Question: Why does a particle launched towards a mask in thin argon stop after this distance, and where does the π/8 come from?

A silica particle of diameter 100 nm leaves a chamber part at 10 m/s and flies straight towards a mask 15 mm away. The chamber holds argon at 10 Pa and 300 K. I was given this stopping distance:

s = v₀ ρₚ R / [ρ_g c (1 + πα/8)]

Here R and ρₚ are the particle's radius and density, ρ_g and c are the density and mean molecular speed of the gas, and α is the fraction of molecules that reflect diffusely. I can follow an integral over the Maxwell distribution, but I don't see what it is doing. Is there a smallest possible gas, with a handful of molecular velocities, that gives the same formula? And does my particle reach the mask?

Answer:

Yes. Four molecular beams of equal speed are enough, and no smaller number of them gives the same drag for every launch direction. The four beams reproduce the factor 1 + πα/8 with no fitted number. For your particle the answer depends on α: with purely specular reflection it reaches the mask, and with purely diffuse reflection it stops short.

1. Premises

The particle is a smooth, non-rotating sphere of mass M = (4π/3)R³ρₚ, held at the gas temperature T. The mean force of the gas is the one force on it, so gravity, electric forces and Brownian scatter are left out. The gas is at rest and undisturbed up to the mask. It is free-molecular: molecules that have left the sphere do not alter the stream that arrives. The launch speed is small, v₀ ≪ c.

A fraction α of the hits, whatever their angle and speed, is diffuse: the molecule leaves with the half-Maxwell distribution of a wall at temperature T, as seen from the sphere. The rest is specular.

You give no density, so I assume ρₚ = 2200 kg/m³. For the mean free path I assume a molecular collision diameter of 0.36 nm. The numbers below belong to this model sphere and model gas.

Two premises can be checked at once. The mean free path is

λ = kT/(√2 π d² p) = 0.72 mm,

which is 1.4 × 10⁴ times R. The mass ratio of molecule to sphere is m/M = 5.8 × 10⁻⁸, so I treat the sphere's velocity as constant during a single hit.

2. The four-beam gas

Let the sphere move along +x with speed v. Replace the gas by four beams of equal density ρ_g/4 and equal speed c. Their directions point to the corners of a regular tetrahedron:

e₁ = (1, 0, 0)
e₂ = (−1/3, 2√2/3, 0)
e₃ = (−1/3, −√2/3, √(2/3))
e₄ = (−1/3, −√2/3, −√(2/3))

Two sums hold for this star of directions:

(a) Σ eᵢ = 0
(b) Σ eᵢ eᵢᵀ = (4/3) × unit matrix

Sum (a) says that the gas as a whole is at rest. Sum (b) says that its directions favour no axis at second order.

The model needs one more velocity, for molecules that leave diffusely. I let each of them depart along the local outward normal N with a single speed q relative to the sphere. The value of q follows in step 4.

3. What the arriving molecules do

Seen from the sphere, beam i has velocity

wᵢ = c eᵢ − v x̂.

The sphere presents the area πR² to every beam. The mass arriving per unit time is therefore πR²(ρ_g/4)|wᵢ|, and it carries the momentum

πR² (ρ_g/4) |wᵢ| wᵢ per unit time.

Now expand to first order in v. With eᵢₓ the x component of eᵢ,

|wᵢ| = c − v eᵢₓ + …
|wᵢ| wᵢ = c² eᵢ − c v (x̂ + eᵢₓ eᵢ) + …

Sum over the beams and divide by four. The first term vanishes by (a). In the second, (b) gives Σ eᵢₓ eᵢ = (4/3) x̂, so

(1/4) Σ |wᵢ| wᵢ = −c v (1 + 1/3) x̂ = −(4/3) c v x̂.

The two parts of 1 + 1/3 have separate meanings. The 1 comes from the extra velocity −v x̂ that every molecule has in the sphere's frame. The 1/3 comes from the hit rate: head-on beams strike more often and following beams less often.

The arriving momentum thus gives the force

F_in = −(4π/3) R² ρ_g c v x̂.

Sum (b) does not change when the star is rotated. The same drag therefore results for every launch direction, to first order in v.

Fewer beams of speed c cannot give this drag for every launch direction. Let the beams have density fractions fᵢ, and launch the sphere along a unit vector n. To first order in v, the average of |w|w is then

c² Σ fᵢ eᵢ − c v [n + Σ fᵢ (n·eᵢ) eᵢ].

For this to equal −(4/3) c v n for every n, Σ fᵢ eᵢ must vanish and Σ fᵢ eᵢ eᵢᵀ must be one third of the unit matrix. By the second condition the directions span three-dimensional space, which takes at least three linearly independent vectors. Three independent vectors alone cannot satisfy the first condition with positive fractions. Hence four is the minimum.

A two-beam gas along ±x gives a different drag even for a launch along x. Its average is

(1/2)[(c − v)² − (c + v)²] = −2cv,

which is 3/2 of the value above. For specular reflection its stopping distance would be 2/3 of the right one.

4. What the departing molecules do

Specular hits. Let θ be the angle between N and the direction from which the beam comes. Reflection turns w into w − 2(w·N)N, whose component along the incoming direction is |w|(1 − 2cos²θ). Over the sphere's cross-section, θ has the weight 2 sinθ cosθ dθ from 0 to π/2, and with it the average of cos²θ is 1/2. The outgoing component therefore averages to zero. The sideways components cancel by symmetry around the beam. So specular molecules carry away no net momentum in the sphere's frame, and F_in is the complete force for α = 0.

Diffuse hits. These molecules leave along N, and there are more of them on the front of the moving sphere than on the back. For one beam, the hits per unit area are proportional to |w| cosθ on the side facing the beam. Weighting each hit with its normal and integrating over that side gives

∫ N |w| cosθ dA = −w R² ∫ 2π cos²θ sinθ dθ = −(2π/3) R² w,

with θ running from 0 to π/2. The recoil is opposite to N. The diffuse fraction therefore adds the force

F_out = α q (2π/3) R² (ρ_g/4) Σ wᵢ.

By (a), Σ wᵢ = −4v x̂ with no expansion needed, so

F_out = −α q (2π/3) R² ρ_g v x̂.

The speed q. A wall at temperature T emits molecules with normal velocity u at a rate proportional to u exp(−mu²/2kT). The mean normal velocity of the emitted molecules is

q = ∫ u² exp(−mu²/2kT) du / ∫ u exp(−mu²/2kT) du = √(πkT/2m),

with both integrals from 0 to ∞. The mean molecular speed in the gas is c = √(8kT/πm). Hence

q = πc/4.

This is the origin of the π: it is the ratio of two averages, one over molecules leaving a wall and one over molecules in a volume. Velocity components parallel to the surface average to zero in diffuse emission, so one normal speed q carries the same mean momentum as the full distribution.

5. Drag and stopping distance

Add the two forces:

F = −(4π/3) R² ρ_g v (c + αq/2) x̂ = −(4π/3) R² ρ_g c v (1 + πα/8) x̂.

The 8 is now visible as 4 × 2. The 4 comes from q = πc/4, and the 2 is the ratio of the geometric factors 4π/3 and 2π/3.

Newton's law M dv/dt = F gives v = v₀ exp(−t/τ), with

τ = ρₚ R / [ρ_g c (1 + πα/8)].

The distance covered from t = 0 to ∞ is s = v₀τ, which is your formula. "Stops" means that the speed tends to zero while the path stays finite. Since dv/dx = −1/τ, the speed falls linearly with distance:

v(x) = v₀ (1 − x/s).

6. Comparison with the Maxwell gas

A Maxwell gas is isotropic, so it can be built as a mixture of four-beam stars with all orientations and with speeds u spread over the Maxwell distribution. Each star gives the first-order average −(4/3) u v x̂, whatever its orientation. Averaging over the mixture replaces u by its mean, which is c. The recoil needs just the mean of w, which is −v x̂ in both gases. The four-beam result and the general statement therefore agree term by term at first order in v:

arriving momentum: coefficient 4/3 in both
recoil: (2/3) αq in both, with q = πc/4
drag factor: 1 + πα/8 in both

The same argument shows that other isotropic speed distributions enter F_in through their mean speed alone.

One quantity does not match. The pressure of the four-beam gas is ρ_g c²/3, whereas the Maxwell gas has p = ρ_g kT/m = (π/8) ρ_g c². The model must therefore be given the density and mean speed of the real gas, not its pressure. I do this below with ρ_g = mp/kT.

The gases also differ beyond first order. Write β = v/c and launch the sphere along e₁. The four-beam force can then be kept in full for β < 1:

F = −(4π/3) R² ρ_g c v [K(β) + πα/8]
K(β) = (3/16) [(2/3 + β)/(1 + S) + 3S + 2 − β]
S = √(1 + 2β/3 + β²)

At small β, K = 1 + β/12 + …, so the limit is the factor found above. The corresponding distance is

s₄ = (ρₚR/ρ_g) ∫ dβ / [K(β) + πα/8], from 0 to v₀/c.

The term β/12 arises because the star is not symmetric under inversion. Launching against e₁ changes β/12 to −β/12. The Maxwell gas contains each star and its inverse in equal amounts, so this term cancels there.

7. Your particle

The radius is R = 50 nm, and the atomic mass of argon is m = 39.95 amu. The gas then has

c = 399 m/s
ρ_g = 1.60 × 10⁻⁴ kg/m³
v₀/c = 0.0251

The stopping distances and times are:

α = 0: s = 17.2 mm, τ = 1.72 ms
α = 1/2: s = 14.4 mm, τ = 1.44 ms
α = 1: s = 12.4 mm, τ = 1.24 ms

The small launch speed can be tested in both gases. In the four-beam gas, the ratio s₄/s is 0.99891 for α = 0 and 0.99922 for α = 1. In the Maxwell gas, a numerical average of |w|w at the full launch speed gives 1.00016 times the first-order value (4/3)cv₀.

The mask is at 15 mm. That lies between the specular and the diffuse stopping distance, so the surface of the particle decides the outcome:

- For α = 0 the particle arrives with v₀(1 − L/s) = 1.29 m/s, where L is the distance to the mask.
- For α = 1 it comes to rest 2.63 mm in front of the mask.
- The border case s = L occurs at α = (8/π)(s_spec/L − 1) = 0.378, where s_spec is the distance for α = 0.

8. How the distance scales

Insert ρ_g = mp/kT and c = √(8kT/πm) into the formula:

s = v₀ ρₚ (R/p) √(πkT/8m) / (1 + πα/8).

For a fixed gas, temperature, launch speed, particle density and α, the distance is proportional to R/p. Doubling the pressure halves it, and so does halving the radius. At fixed pressure it grows as √T, because the gas density falls as 1/T while the molecular speed rises as √T.

This gives a pressure above which your particle stops before the mask for every α between 0 and 1. The specular case has the longest path, so the condition is s_spec < L:

p > (10 Pa) × s_spec/L = 11.5 Pa.

The stopping distance s is plotted against the argon pressure for purely specular and purely diffuse reflection, with the launch speed fixed at 10 m/s, the temperature at 300 K, the particle diameter at 100 nm and its density at 2200 kg/m³. The diffuse curve falls below the mask distance at 8.25 Pa and the specular curve at 11.5 Pa. Between these pressures, where your 10 Pa lies, the value of α decides whether the particle reaches the mask.

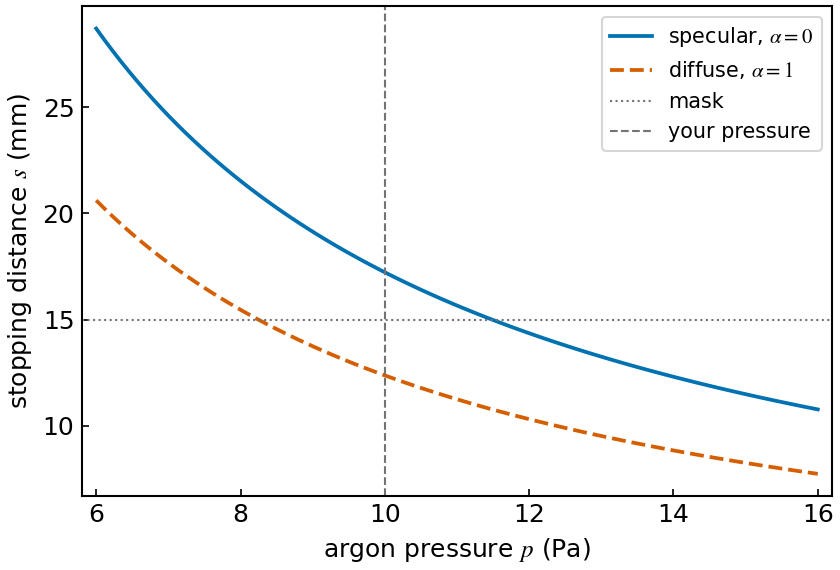

The scaling holds as long as the gas stays free-molecular. Since λ is proportional to 1/p at fixed temperature, λ/R is proportional to 1/(pR). The product pR therefore controls whether the premise is met, while the quotient R/p sets how far the particle flies.